# Choosing a formula for electrons near a narrow gap

In a narrow-gap semiconductor such as PbTe, the lowest conduction electrons sit at the point L of the Brillouin zone. Their energy at a distance $q$ from L can be found by diagonalizing a matrix for all the bands of a model, or estimated from a short formula. A parabola takes its curvature from the full model at the band edge. A two-band formula keeps only the two band edges that face each other across the gap, and the coupling between them. The figure compares the three for a tight-binding model with twelve p bands, counting spin. Its parameters are rough, PbTe-like values, chosen to give a gap $E_g$ of 0.25 eV, and $q$ runs perpendicular to the cube diagonal through L.

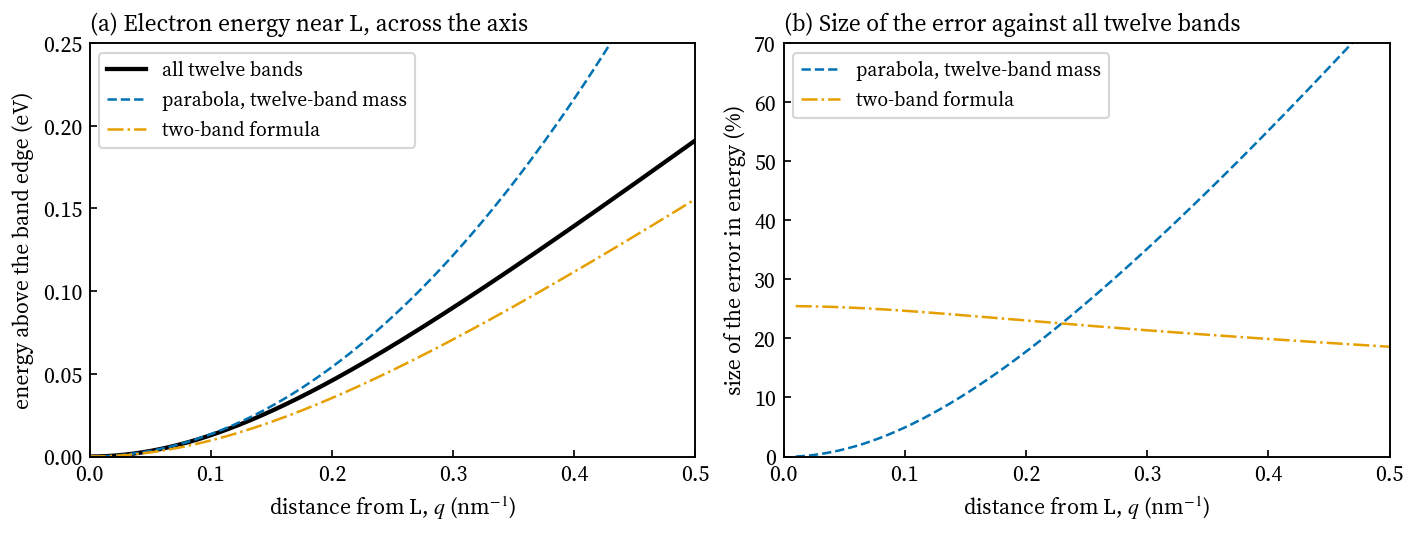

The two formulas fail in different ways. In panel (a) the dashed parabola leaves the band edge together with the black curve, then climbs away above it. The dash-dotted curve bends much as the black one does, but runs below it from the start. It omits lower-lying bands that also push the conduction band upward as $q$ grows, so its initial curvature is too small.

Panel (b) turns this into a rule for choosing. Find where the two error curves cross, then carry that $q$ over to the black curve in (a). The energy there is about 0.06 eV, roughly a quarter of the gap. Below it the parabola is the better formula; above it, as far as the plot extends, the two-band formula is.

- **An electron 0.026 eV above the edge**, the thermal energy at room temperature, has $q\approx0.15$ nm$^{-1}$. The parabola is wrong by about 10%, the two-band formula by more than twice as much.
- **An electron 0.10 eV above the edge**, as may occur in a heavily doped sample, has $q\approx0.32$ nm$^{-1}$. Now the parabola has the larger error, by nearly a factor of two.
- **If errors near 20% are too large at such energies**, neither formula will do as it stands. Diagonalizing the twelve-band matrix at every $q$ is the safe choice, but in the direction plotted there is a cheaper one.

Since one formula has the right curvature and the other the right kind of bending, they can be combined. The two-band energy $E$ obeys

$$E\left(1+\frac{E}{E_g}\right)=P(q),$$

where $P(q)$ is the parabola that matches it at small $q$. Keep this relation, but insert the dashed parabola for $P$. At $q=0.4$ nm$^{-1}$ that curve reads about 0.22 eV, and solving for $E$ gives 0.14 eV. Compare this with the black curve at the same $q$: a single corrected curvature has removed most of the error there. The check holds for this direction; along the cube diagonal the omitted bands matter more, and the repair would have to be tested again against the full matrix.